# Incomplete SWAP in a Zeeman gradient

## Problem

Two neighbouring germanium quantum dots, left (L) and right (R), hold one hole each. Each hole is treated as an effective spin 1/2. The magnetic field $B$ sets a common quantisation axis $z$, and the exchange coupling is taken as isotropic. A square pulse switches the exchange energy abruptly from zero to a constant $J>0$ and back, while the Zeeman energies stay fixed. Noise and relaxation are left out.

Data:

- magnetic field: $B$ = 0.1 T
- g-factors: $g_L=(1+\delta)\,g_R$ with $\delta$ = 10 %
- right-dot g-factor, an assumed model value: $g_R$ = 0.3
- exchange during the pulse, an assumed model value: $J/h$ = 100 MHz

The pair starts in $|\uparrow\downarrow\rangle$, where the first arrow belongs to the left dot.

**(a)** Derive the probability $P(t)$ of finding $|\downarrow\uparrow\rangle$ after a pulse of length $t$. Show that one such pulse can swap the spins fully only if the Zeeman energies are equal.

**(b)** Find the largest transfer probability and the shortest pulse that reaches it. Compare with a pulse timed as if the Zeeman energies were equal.

**(c)** Which exchange would allow a transfer probability of 99 % at the same field and g-factors?

## Solution

### (a) Transfer probability

With $E_i=g_i\mu_B B$ and Pauli matrices $\boldsymbol\sigma_i$, the Hamiltonian during the pulse is

$$H=\tfrac12E_L\sigma_{z,L}+\tfrac12E_R\sigma_{z,R}+\tfrac J4\left(\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R-1\right).$$

In this convention the singlet lies $J$ below the triplets when both Zeeman energies vanish.

$H$ conserves the total spin projection along $z$, so the initial state couples to $|\downarrow\uparrow\rangle$ alone. For antiparallel spins $\sigma_{z,L}\sigma_{z,R}=-1$, which gives a diagonal exchange term $-J/2$. The products $\sigma_x\sigma_x$ and $\sigma_y\sigma_y$ each exchange the two states with amplitude 1, which gives an off-diagonal term $2\cdot J/4=J/2$. With $D=E_L-E_R$, the block in the basis $\{|\uparrow\downarrow\rangle,|\downarrow\uparrow\rangle\}$ is

$$H_2=-\frac J2\,\mathbb 1+M,\qquad M=\frac12\begin{pmatrix}D&J\\J&-D\end{pmatrix}.$$

The first term adds a common phase and drops out of probabilities. Squaring the second gives

$$M^2=\frac{\Omega^2}{4}\,\mathbb 1,\qquad \Omega=\sqrt{J^2+D^2}.$$

The even and odd terms of the exponential series therefore sum to

$$e^{-iMt/\hbar}=\cos\frac{\Omega t}{2\hbar}\,\mathbb 1-\frac{2i}{\Omega}M\sin\frac{\Omega t}{2\hbar}.$$

The transfer amplitude is the lower-left element, $-i(J/\Omega)\sin(\Omega t/2\hbar)$. Its squared modulus is

$$\boxed{P(t)=\frac{J^2}{J^2+D^2}\,\sin^2\frac{\sqrt{J^2+D^2}\;t}{2\hbar}}$$

Since $\sin^2\le1$, no pulse length gives more than

$$P_{\max}=\frac{J^2}{J^2+D^2}.$$

For finite $J>0$ this equals 1 if $D=0$ and is below 1 otherwise. Full transfer with one square pulse thus requires $D=0$.

### (b) Numbers for the model pair

The Zeeman energy difference is $D=\delta\,g_R\,\mu_B B$:

$D$ = 10 % × 0.3 × (5.788 × 10⁻⁵ eV/T) × 0.1 T = 1.74 × 10⁻⁷ eV.

Division by $h$ gives $D/h$ = 42.0 MHz, and hence

$\Omega/h$ = √[(100 MHz)² + (42.0 MHz)²] = 108 MHz.

The largest transfer probability is

$P_{\max}$ = (100 MHz)² / (108 MHz)² = **0.850**.

A probability of 0.150 remains in the initial state. The maximum is first reached at $\Omega t/2\hbar=\pi/2$, so $t_{\max}=h/(2\Omega)$:

$t_{\max}$ = 1/(2 × 108 MHz) = **4.61 ns**.

Setting $D=0$ in the timing would give $t_0=h/(2J)$ = 5 ns. This pulse overshoots the maximum, and the transfer probability is

$$P(t_0)=P_{\max}\sin^2\frac{\pi\Omega}{2J},$$

which evaluates to 0.835. Correct timing recovers the difference between this value and $P_{\max}$, but leaves the limit $P_{\max}<1$ in place.

The transfer probability of the model pair peaks earlier and lower than that of a pair with equal Zeeman energies, which reaches full transfer at $t_0$. Both curves show $P(t)$ for $J/h$ = 100 MHz; the model pair has $B$ = 0.1 T, $g_R$ = 0.3 and $\delta$ = 10 %, while the comparison has $\delta=0$.

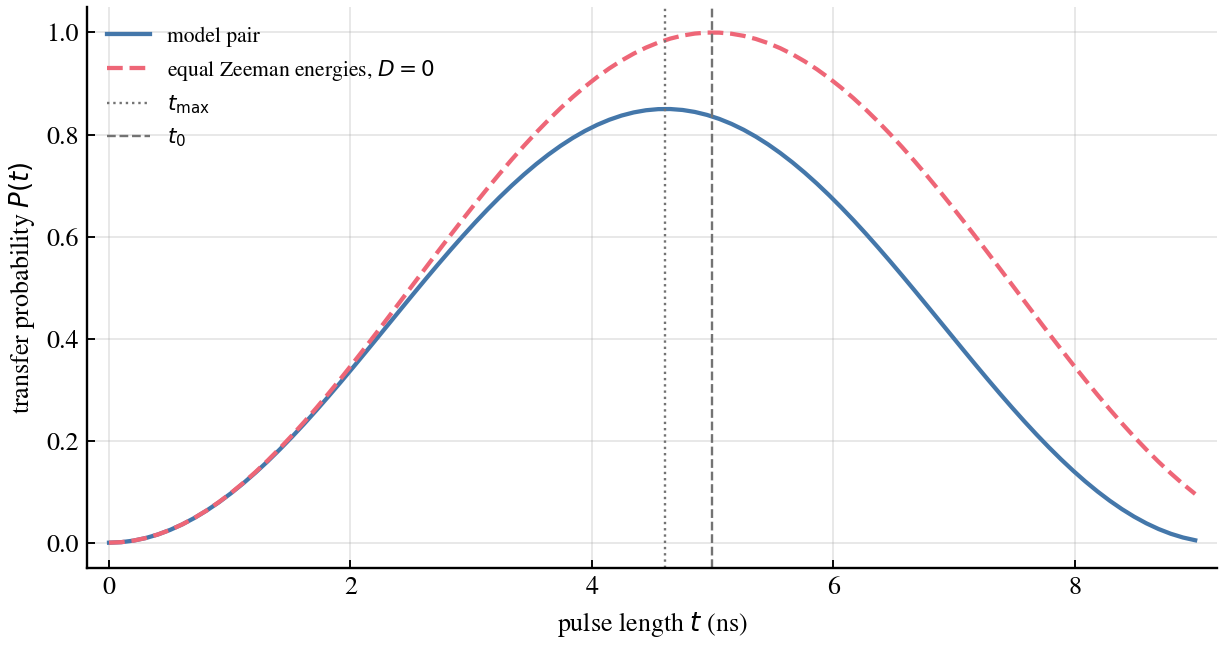

### (c) Exchange for the higher target

Let $p$ be the target probability. Solving $J^2/(J^2+D^2)=p$ for positive $J$ gives

$$J_p=|D|\sqrt{\frac{p}{1-p}}.$$

For $p$ = 99 % the square root is 9.95, so

$J_p/h$ = 9.95 × 42.0 MHz = **418 MHz**.

The matching pulse length is

$$t_p=\frac{h}{2\sqrt{J_p^2+D^2}}=\frac{h\sqrt{1-p}}{2|D|},$$

or **1.19 ns**. Because $P_{\max}$ depends on $J/|D|$ alone, halving the Zeeman difference would halve the required exchange and double this pulse length.